## The intensity at a straight mask edge

**Student:** A half-plane opens half of the mask. Why isn't its image half as bright as clear field at the geometric edge?

**Lecturer:** Take one on-axis source point first. The open half-plane and its complement together make a clear mask, whose field is 1. At the edge the two contributions are mirror images, so they are equal, and each is $1/2$. Intensity is the squared modulus of the field, which gives $1/4$.

**Student:** That uses mirror symmetry, and a source point with an offset perpendicular to the edge breaks it. What happens for an extended source?

**Lecturer:** The edge brightens. For a uniform disc source of radius $\sigma\le 1$ we'll derive

$$
I_{\rm edge}(\sigma)=\frac14+\frac{1}{4\pi^2}\left\langle \ln^2\frac{a-s_x}{a+s_x}\right\rangle,\qquad a=\sqrt{1-s_y^2},
$$

where the brackets average over the source. This rises from $1/4$ in the limit $\sigma\to0$ to $1/3$ at $\sigma=1$.

### Premises

**Student:** Before any integral, what exactly are you assuming?

**Lecturer:** These premises:

1. The field is scalar. The mask is thin, with transmission 1 for $x>0$ and 0 for $x<0$, whatever the illumination angle.
2. Lengths are referred to the image and measured in units of $\lambda/\mathrm{NA}$, with $\lambda$ the vacuum wavelength. Spatial frequencies are in units of $\mathrm{NA}/\lambda$, so the pupil is the unit disc.
3. The pupil is ideal and in focus: it transmits with factor 1 inside the disc and 0 outside.
4. The source is a uniformly bright disc of radius $\sigma$ in the same frequency units, with $0<\sigma\le1$. Its points are mutually incoherent, so their image intensities add.
5. Source weights sum to 1, and each point illuminates the mask with a plane wave of unit amplitude.

A source point $\mathbf s=(s_x,s_y)$ supplies the wave $e^{2\pi i(s_xx+s_yy)}$. With a clear mask, this wave reaches the pupil at $\mathbf s$. Since $\sigma\le1$, it passes, and the image intensity is 1. Averaging over the source leaves the clear-field intensity at 1, so every intensity below is a fraction of clear field.

### The field from one source point

**Student:** The Fourier transform of a step contains a delta function and a principal value. Can you avoid juggling those?

**Lecturer:** Yes. Let the opening fade slowly as $e^{-\varepsilon x}$ for $x>0$, with $\varepsilon>0$, and take $\varepsilon\to0$ at the end. Its spectrum is an ordinary integral:

$$
\int_0^\infty e^{-\varepsilon x}e^{-2\pi i f x}\,dx=\frac{1}{\varepsilon+2\pi i f}.
$$

The mask doesn't vary along $y$, so it diffracts along $x$ alone. The component with frequency $f$ arrives at the pupil point $(s_x+f,s_y)$. It passes if

$$
(s_x+f)^2+s_y^2\le1,
$$

which is the same as

$$
-A\le f\le B,\qquad A=a+s_x,\quad B=a-s_x.
$$

For $|\mathbf s|<1$ both $A$ and $B$ are positive. The rim $|\mathbf s|=1$ has zero area and doesn't affect the source average.

Factor out the illuminating wave, whose modulus is 1. The remaining image field is

$$
E_\varepsilon(x)=\int_{-A}^{B}\frac{e^{2\pi i f x}}{\varepsilon+2\pi i f}\,df .
$$

At the geometric edge, $x=0$, the integral is elementary:

$$
E_\varepsilon(0)=\frac{\ln(\varepsilon+2\pi iB)-\ln(\varepsilon-2\pi iA)}{2\pi i}.
$$

**Student:** A complex logarithm has branches. Which one did you pick, and why?

**Lecturer:** As $f$ runs from $-A$ to $B$, the argument $\varepsilon+2\pi i f$ keeps a positive real part. The principal logarithm is continuous throughout that half-plane, so it is a valid antiderivative along the whole path. When $\varepsilon\to0$, the two logarithms become

$$
\ln(2\pi B)+\frac{i\pi}{2}\qquad\text{and}\qquad \ln(2\pi A)-\frac{i\pi}{2}.
$$

Their difference is $\ln(B/A)+i\pi$. Define $L=\ln(B/A)$. Then

$$
E(0)=\frac12+\frac{L}{2\pi i}=\frac12-\frac{iL}{2\pi},\qquad
L=\ln\frac{a-s_x}{a+s_x}.
$$

**Student:** You've changed the mask to get that. Why should the fading opening tell me about the sharp half-plane?

**Lecturer:** Write the sharp-edge field in real space. The pupil interval has the kernel

$$
h(x)=\int_{-A}^{B}e^{2\pi i f x}\,df=\frac{e^{2\pi iBx}-e^{-2\pi iAx}}{2\pi i x},
$$

and the field at the edge is $\int_0^\infty h(-x')\,dx'$. The kernel is finite at $x'=0$. At large $x'$ it consists of oscillations divided by $x'$, with nonzero frequencies $A$ and $B$, so the integral converges by Dirichlet's test. Abel's theorem for convergent integrals then says that inserting $e^{-\varepsilon x'}$ and letting $\varepsilon\to0$ returns the same value.

**Student:** And the real part stays at $1/2$ even for oblique illumination? I'd like a check that doesn't use the logarithm.

**Lecturer:** Use the complementary half-plane. Its field at the edge is $\int_0^\infty h(x')\,dx'$. The definition of $h$ gives $h(-x)=h(x)^*$, so this field is the complex conjugate of $E(0)$. The two fields must sum to the clear field:

$$
E(0)+E(0)^*=1.
$$

Hence $\operatorname{Re}E(0)=1/2$ for every source point inside the pupil. Illumination with $s_x\ne0$ adds an imaginary part, and that part increases the intensity:

$$
|E(0)|^2=\frac14+\frac{L^2}{4\pi^2}.
$$

Averaging this over the source gives the formula we set out to prove.

### The fully filled pupil

**Student:** At $\sigma=1$ the source reaches the pupil rim. There $A$ or $B$ goes to zero and $L^2$ diverges. How can the average be finite?

**Lecturer:** The divergence is logarithmic, and $\int_0^1\ln^2v\,dv=2$ is finite. We can evaluate the whole average strip by strip.

Fix $s_y$. The source then extends from $s_x=-a$ to $s_x=a$, which is the same chord as the pupil has at that height. Put $s_x=au$. The length $a$ cancels from the logarithm, leaving

$$
\langle L^2\rangle_{\text{strip}}
=\frac12\int_{-1}^{1}\ln^2\frac{1-u}{1+u}\,du .
$$

Now set $u=\tanh y$. Then $\ln[(1-u)/(1+u)]=-2y$ and $du=\operatorname{sech}^2y\,dy$. The integrand is even, so

$$
\langle L^2\rangle_{\text{strip}}=4\int_0^\infty y^2\operatorname{sech}^2y\,dy .
$$

Integrate by parts with $\tanh y-1$ as the antiderivative of $\operatorname{sech}^2y$. The boundary terms vanish at both ends:

$$
\int_0^\infty y^2\operatorname{sech}^2y\,dy
=2\int_0^\infty y(1-\tanh y)\,dy .
$$

For $y>0$, expand

$$
1-\tanh y=\frac{2e^{-2y}}{1+e^{-2y}}
=2\sum_{n=1}^{\infty}(-1)^{n-1}e^{-2ny}.
$$

Since $\int_0^\infty y e^{-2ny}dy=1/(4n^2)$, the integrated series converges absolutely, and summation and integration may be exchanged. The result is

$$
\int_0^\infty y^2\operatorname{sech}^2y\,dy
=\sum_{n=1}^{\infty}\frac{(-1)^{n-1}}{n^2}
=\frac{\pi^2}{12}.
$$

Therefore each strip has average $\pi^2/3$.

**Student:** The strips have different lengths. Don't you need to weight them?

**Lecturer:** You do, with weights proportional to $a$. But every strip has the same average, so any normalized weighting returns $\pi^2/3$. The edge intensity is

$$
I_{\rm edge}(1)=\frac14+\frac{1}{4\pi^2}\frac{\pi^2}{3}
=\frac14+\frac1{12}=\frac13 .
$$

**Student:** If every mask point radiated independently, I'd get $1/2$: the intensity point-spread function is even, and half of it is collected. Why doesn't a filled pupil give that?

**Lecturer:** Because filling the pupil doesn't make the mask points independent. For two points separated by $r$ along $x$, the source gives the correlation

$$
\gamma(r)=\left\langle e^{2\pi i s_x r}\right\rangle
=\frac{2J_1(2\pi\sigma r)}{2\pi\sigma r}.
$$

At $\sigma=1$ this tends continuously to 1 as $r\to0$. Nearby mask points remain correlated, so the premise behind $1/2$ isn't met.

### Between the two limits

**Student:** You've established the value at $\sigma=1$. What proves that the intensity rises all the way there?

**Lecturer:** Use polar source coordinates, $s_x=r\cos\theta$ and $s_y=r\sin\theta$. Define $y$ by $\tanh y=s_x/a$, so $L=-2y$. Since $a^2-s_x^2=1-r^2$,

$$
\sinh y=\frac{s_x}{\sqrt{a^2-s_x^2}}
=\frac{r\cos\theta}{\sqrt{1-r^2}} .
$$

Hence

$$
L^2=4\,\operatorname{arsinh}^2\!\left(\frac{r\cos\theta}{\sqrt{1-r^2}}\right).
$$

At fixed $\theta$ with $\cos\theta\ne0$, this increases with $r$. Its average over a ring, $g(r)$, therefore increases too. The disc average can be written with a fixed weight:

$$
M(\sigma)=\langle L^2\rangle
=\int_0^1 2\rho\,g(\sigma\rho)\,d\rho .
$$

Enlarging $\sigma$ raises $g(\sigma\rho)$ for every $\rho>0$, so $M$ and the edge intensity rise.

**Student:** That gives me the direction, but not the curve. Can the ring average be done?

**Lecturer:** It can. Let $q=r^2/(1-r^2)$ and let $G(q)$ be the average of $\operatorname{arsinh}^2(\sqrt q\cos\theta)$ over $\theta$, so $g=4G$. The function $F(z)=\operatorname{arsinh}^2z$ obeys

$$
(1+z^2)F''+zF'=2.
$$

To see this, differentiate $\sqrt{1+z^2}\,F'=2\operatorname{arsinh}z$ and multiply by $\sqrt{1+z^2}$. Insert $F=\sum_{n\ge1}c_nz^{2n}$. The constant term gives $c_1=1$, and the higher terms give

$$
\frac{c_{n+1}}{c_n}=-\frac{4n^2}{(2n+2)(2n+1)} .
$$

Let $m_n$ be the angular average of $\cos^{2n}\theta$. Integration by parts gives $m_{n+1}/m_n=(2n+1)/(2n+2)$, with $m_1=1/2$. The products $b_n=c_nm_n$ therefore satisfy

$$
\frac{b_{n+1}}{b_n}=-\frac{n^2}{(n+1)^2},\qquad b_1=\frac12,
$$

so $b_n=(-1)^{n-1}/(2n^2)$. For $0<q<1$,

$$
G(q)=\sum_{n=1}^{\infty}\frac{(-1)^{n-1}q^n}{2n^2},
\qquad
G'(q)=\frac{\ln(1+q)}{2q}.
$$

**Student:** But $q$ exceeds 1 once $r^2>1/2$. Your series has stopped converging.

**Lecturer:** The derivative formula survives. As a function of $z^2$, $\operatorname{arsinh}^2z$ is analytic away from the cut $z^2\le-1$. Thus $G$ is analytic around the positive $q$ axis, and so is $\ln(1+q)/(2q)$. Functions that are analytic there and agree for $0<q<1$ agree for all positive $q$.

Now change to $w=r^2$, with $q=w/(1-w)$, $1+q=1/(1-w)$ and $dq/dw=1/(1-w)^2$. Regarding $g$ as a function of $w$,

$$
\frac{dg}{dw}=-\frac{2\ln(1-w)}{w(1-w)}
=-\frac{2\ln(1-w)}{w}-\frac{2\ln(1-w)}{1-w}.
$$

Define the dilogarithm by $\operatorname{Li}_2(w)=\sum_{n\ge1}w^n/n^2$, whose derivative is $-\ln(1-w)/w$. Since $g=0$ at $w=0$,

$$
g=2\operatorname{Li}_2(w)+\ln^2(1-w).
$$

**Student:** One more average, over the rings?

**Lecturer:** Yes. The area element contributes $2r\,dr=dw$. With $W=\sigma^2$,

$$
M=\frac1W\int_0^W\left[2\operatorname{Li}_2(w)+\ln^2(1-w)\right]dw.
$$

An antiderivative of the integrand is $2w\operatorname{Li}_2(w)-(1-w)\ln^2(1-w)$. Differentiate it: the first term gives $2\operatorname{Li}_2(w)-2\ln(1-w)$, and the second gives $\ln^2(1-w)+2\ln(1-w)$. The single logarithms cancel. This antiderivative vanishes at $w=0$, so for $0<\sigma<1$

$$
I_{\rm edge}(\sigma)=\frac14+\frac{1}{4\pi^2}
\left[2\operatorname{Li}_2(\sigma^2)
-\frac{1-\sigma^2}{\sigma^2}\ln^2(1-\sigma^2)\right].
$$

**Student:** Does it agree with both ends?

**Lecturer:** For small $W$, use

$$
2\operatorname{Li}_2(W)=2W+\frac{W^2}{2}+O(W^3),\qquad
\frac{1-W}{W}\ln^2(1-W)=W+O(W^3).
$$

The bracket is $W+W^2/2+O(W^3)$, and hence

$$
I_{\rm edge}(\sigma)=\frac14+\frac{\sigma^2}{4\pi^2}
+\frac{\sigma^4}{8\pi^2}+O(\sigma^6).
$$

As $\sigma\to1$, $(1-W)\ln^2(1-W)\to0$ and $\operatorname{Li}_2(1)=\pi^2/6$. The bracket becomes $\pi^2/3$, which returns $1/3$.

How does the edge brighten between these two ends, and how far does the small-source expansion follow it? The plot shows $I_{\rm edge}(\sigma)$ for the uniform disc source and the ideal, in-focus pupil, together with the expansion through $\sigma^4$. The two curves start together at $1/4$, but the full result pulls away as the source grows and climbs most steeply near the pupil rim, where it reaches $1/3$ while the expansion stays well below.

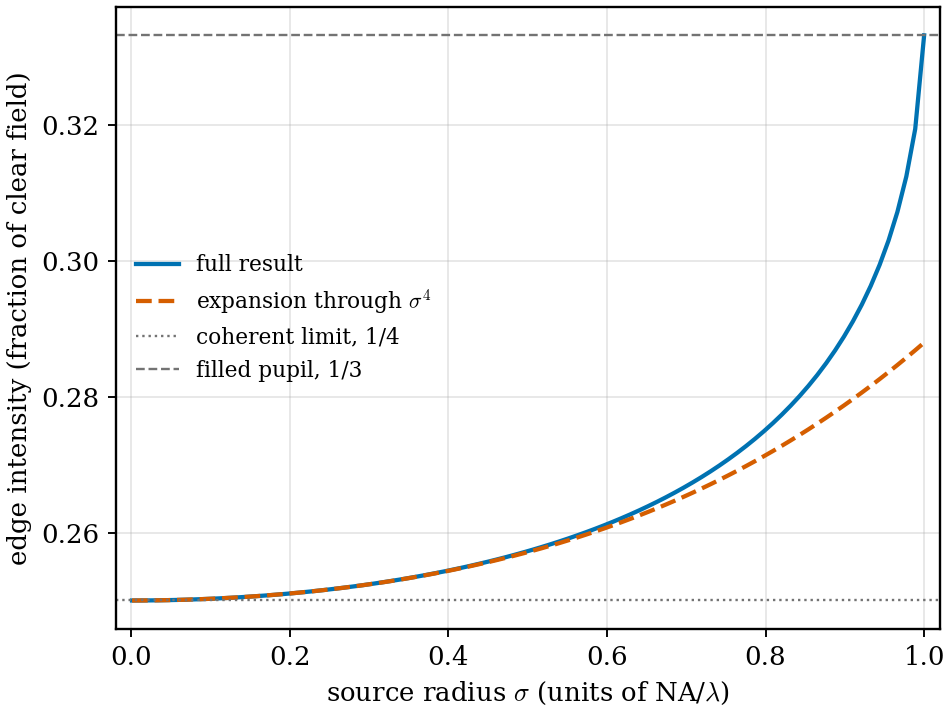

### From intensity to edge position

**Student:** The wavelength and NA have disappeared. Where would they enter if I wanted to print this edge?

**Lecturer:** They set the length scale, and therefore the slope. Differentiate $E_\varepsilon(x)$ and let $\varepsilon\to0$. The factor $2\pi i f/(\varepsilon+2\pi i f)$ has modulus at most 1 and tends to 1 for $f\ne0$, so

$$
E'(x)=\int_{-A}^{B}e^{2\pi i f x}\,df,\qquad E'(0)=A+B=2a.
$$

For one source point the intensity slope at the edge is

$$
2\operatorname{Re}\!\left[E(0)^*E'(0)\right]=2\cdot\frac12\cdot2a=2a .
$$

**Student:** May you differentiate before averaging, given that $E(0)$ diverges at the source rim?

**Lecturer:** Yes. We have $|E'(x)|\le2a\le2$, so $|E(x)|\le|E(0)|+2|x|$. The intensity derivative is then bounded by $4(|E(0)|+2|x|)$, whose source average is finite because $\langle L^2\rangle$ is finite. Dominated convergence permits the exchange.

At $\sigma=1$, a strip at height $s_y$ has the normalized weight $(2/\pi)\sqrt{1-s_y^2}$. In scaled coordinates,

$$
I'(0)=2\langle a\rangle
=\frac4\pi\int_{-1}^{1}(1-s_y^2)\,ds_y
=\frac{16}{3\pi}.
$$

In physical length this slope is multiplied by $\mathrm{NA}/\lambda$.

Now take a model resist whose contour lies where the local dose equals a threshold $D_{\rm th}$. If $D$ is the clear-field dose, the contour obeys $D\,I(x)=D_{\rm th}$. Differentiating at fixed threshold gives, at the geometric edge,

$$
\frac{dx}{d\ln D}=-\frac{I(0)}{I'(0)}\frac{\lambda}{\mathrm{NA}}
=-\frac{\pi}{16}\frac{\lambda}{\mathrm{NA}} .
$$

The minus sign means that more dose moves the contour toward the dark side.

### A filled pupil at 193 nm

**Student:** Put in numbers: wavelength 193 nm, NA 0.75 and $\sigma=1$.

**Lecturer:** The length unit $\lambda/\mathrm{NA}$ is 257 nm. The intensity at the geometric edge is 0.3333 of clear field, with a slope of 0.00660 per nm.

To put the model contour on the geometric edge, the clear-field dose must be 3 times the threshold dose. In the coherent limit the factor would be 4. Starting from the correct dose at $\sigma=1$, an increase of 1 per cent moves the contour, to first order, by 0.505 nm into the dark side.